## Body bias on a DRAM access transistor: a sign error in the threshold

The model device is a long-channel n-channel access transistor with a uniformly doped p-type body. Its gate is the word line, and its source is a bit line held at 0 V. The body stands at -0.5 V and the temperature is 300 K. Two differences describe the same bias:

$$V_{SB}=V_S-V_B,\qquad V_{BS}=V_B-V_S=-V_{SB}.$$

Here $V_{SB}$ is 0.5 V, a reverse bias of the source junction. The threshold $V_T$ is a gate-to-source voltage, and $V_{T0}$ is its value at $V_{SB}=0$.

The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| Acceptor density $N_A$ | 5 × 10¹⁷ cm$^{-3}$ |
| Intrinsic density $n_i$ | 10¹⁰ cm$^{-3}$ |
| Relative permittivity of the semiconductor | 12 |
| Relative permittivity of the gate oxide | 4 |
| Oxide thickness $t_{ox}$ | 5 nm |
| Zero-bias threshold $V_{T0}$ | 0.7 V |

With $\varepsilon_s$ and $\varepsilon_{ox}$ the absolute permittivities and $q>0$ the elementary charge, define

$$\phi_t=\frac{k_BT}{q},\quad \phi_F=\phi_t\ln\frac{N_A}{n_i},\quad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}},\quad \gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}}.$$

These give $2\phi_F$ = 0.917 V and $\gamma$ = 0.582 V$^{1/2}$.

### Wrong attempt

**This attempt is wrong, and so is its answer.**

The threshold depends on the bias between body and source through the depletion charge. The body is at -0.5 V relative to the source, so this value is put under the root:

$$V_T^{\text{wrong}}=V_{T0}+\gamma\left[\sqrt{2\phi_F+V_{BS}}-\sqrt{2\phi_F}\right].$$

The bracket is negative. The threshold appears to shift by −0.182 V, to 0.518 V.

### The symptom

The root in this expression implies a depletion width at threshold of

$$W^{\text{wrong}}=\sqrt{\frac{2\varepsilon_s(2\phi_F+V_{BS})}{qN_A}},$$

which is 33.2 nm, against 49.3 nm at zero body bias. The depletion layer would thus have become narrower. Yet the source fixes the surface potential needed for threshold, and lowering the body increases the potential drop from that surface to the neutral body. A larger drop across uniformly doped material requires a wider layer.

A second sign is that the root vanishes at $V_{SB}=2\phi_F$ and turns imaginary for a larger reverse bias.

### The faulty line

The fault is the term $2\phi_F+V_{BS}$. The drop across the depletion layer grows with source minus body, so the term must be $2\phi_F+V_{SB}$.

### Mended derivation

The premises are one-dimensional electrostatics at the source end, full ionisation, Boltzmann statistics, an abruptly bounded depletion layer, fixed oxide charge independent of bias, and inversion charge omitted from the charge balance at threshold.

Measure the potential $\psi$ from the neutral body. Surface electrons are in equilibrium with the source, so their density is

$$n_s=n_i\exp\frac{\psi_s-\phi_F-V_{SB}}{\phi_t}.$$

Define threshold by $n_s=N_A=n_i\exp(\phi_F/\phi_t)$. Then

$$\psi_s=2\phi_F+V_{SB}.$$

In the depletion layer, $0<x<W$, Poisson's equation is $\psi''=qN_A/\varepsilon_s$, with $\psi=\psi'=0$ at $x=W$. Two integrations give

$$\psi_s=\frac{qN_AW^2}{2\varepsilon_s},\qquad qN_AW=\sqrt{2q\varepsilon_sN_A\psi_s}=\gamma C_{ox}\sqrt{\psi_s}.$$

The corrected width is 61.3 nm, wider than at zero bias.

Let $V_{FB}$ be the flat-band voltage between gate and body, which includes the fixed oxide charge. The depletion charge adds a drop $qN_AW/C_{ox}$ across the oxide, so

$$V_{GB}=V_{FB}+\psi_s+\gamma\sqrt{\psi_s}.$$

Since $V_{GS}=V_{GB}-V_{SB}$, the threshold is

$$V_T=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F+V_{SB}}.$$

Subtracting its value at $V_{SB}=0$ yields

$$\boxed{V_T=V_{T0}+\gamma\left[\sqrt{2\phi_F+V_{SB}}-\sqrt{2\phi_F}\right]}$$

The slope confirms the sign:

$$\frac{dV_T}{dV_{SB}}=\frac{\gamma}{2\sqrt{2\phi_F+V_{SB}}}=\frac{\varepsilon_s/W}{C_{ox}}>0.$$

Reverse body bias therefore raises the threshold. For the model transistor the shift is 0.136 V, and the threshold is 0.836 V.

### Size of the error

The wrong threshold minus the correct one is

$$\Delta=\gamma\left[\sqrt{2\phi_F-V_{SB}}-\sqrt{2\phi_F+V_{SB}}\right],$$

in which $V_{T0}$ has cancelled. Its value is −0.317 V. The magnitude is 2.34 times the correct shift. It exceeds twice that shift because the square root is concave: for $0<V_{SB}\le2\phi_F$, the spurious decrease is larger than the true increase.

From their common value $V_{T0}$ at zero body bias, the correct threshold rises ever more slowly with reverse bias, while the wrong one falls ever more steeply. Both are plotted against $V_{SB}$ at 300 K, with $N_A$ = 5 × 10¹⁷ cm$^{-3}$, $t_{ox}$ = 5 nm and the other assumed parameters also held fixed. The vertical line marks the model transistor's bias of 0.5 V, where the gap between the curves is $|\Delta|$.

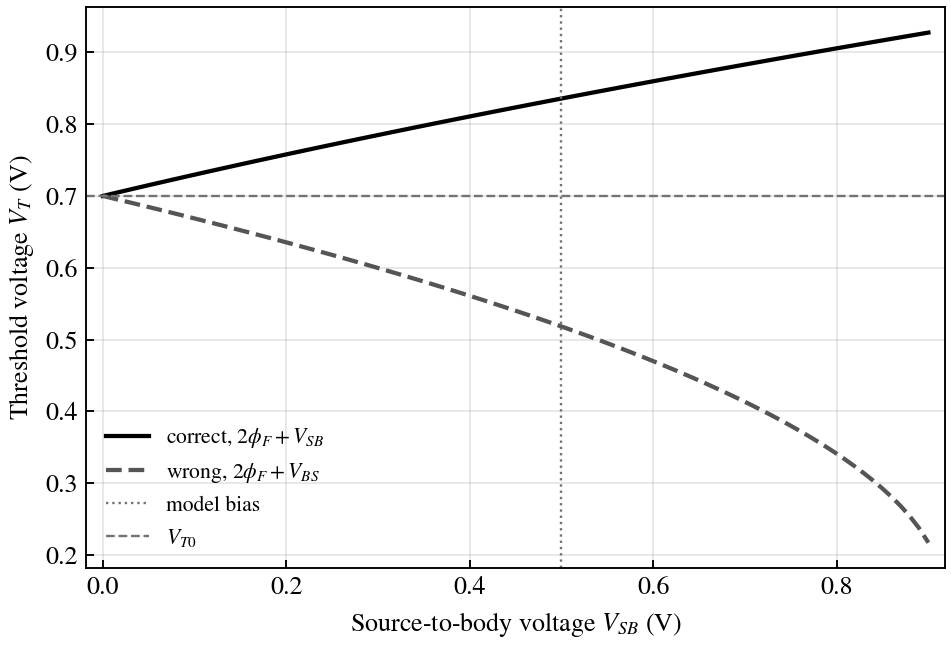

A word line raised to the wrong threshold would leave this model transistor 317 mV below its actual threshold.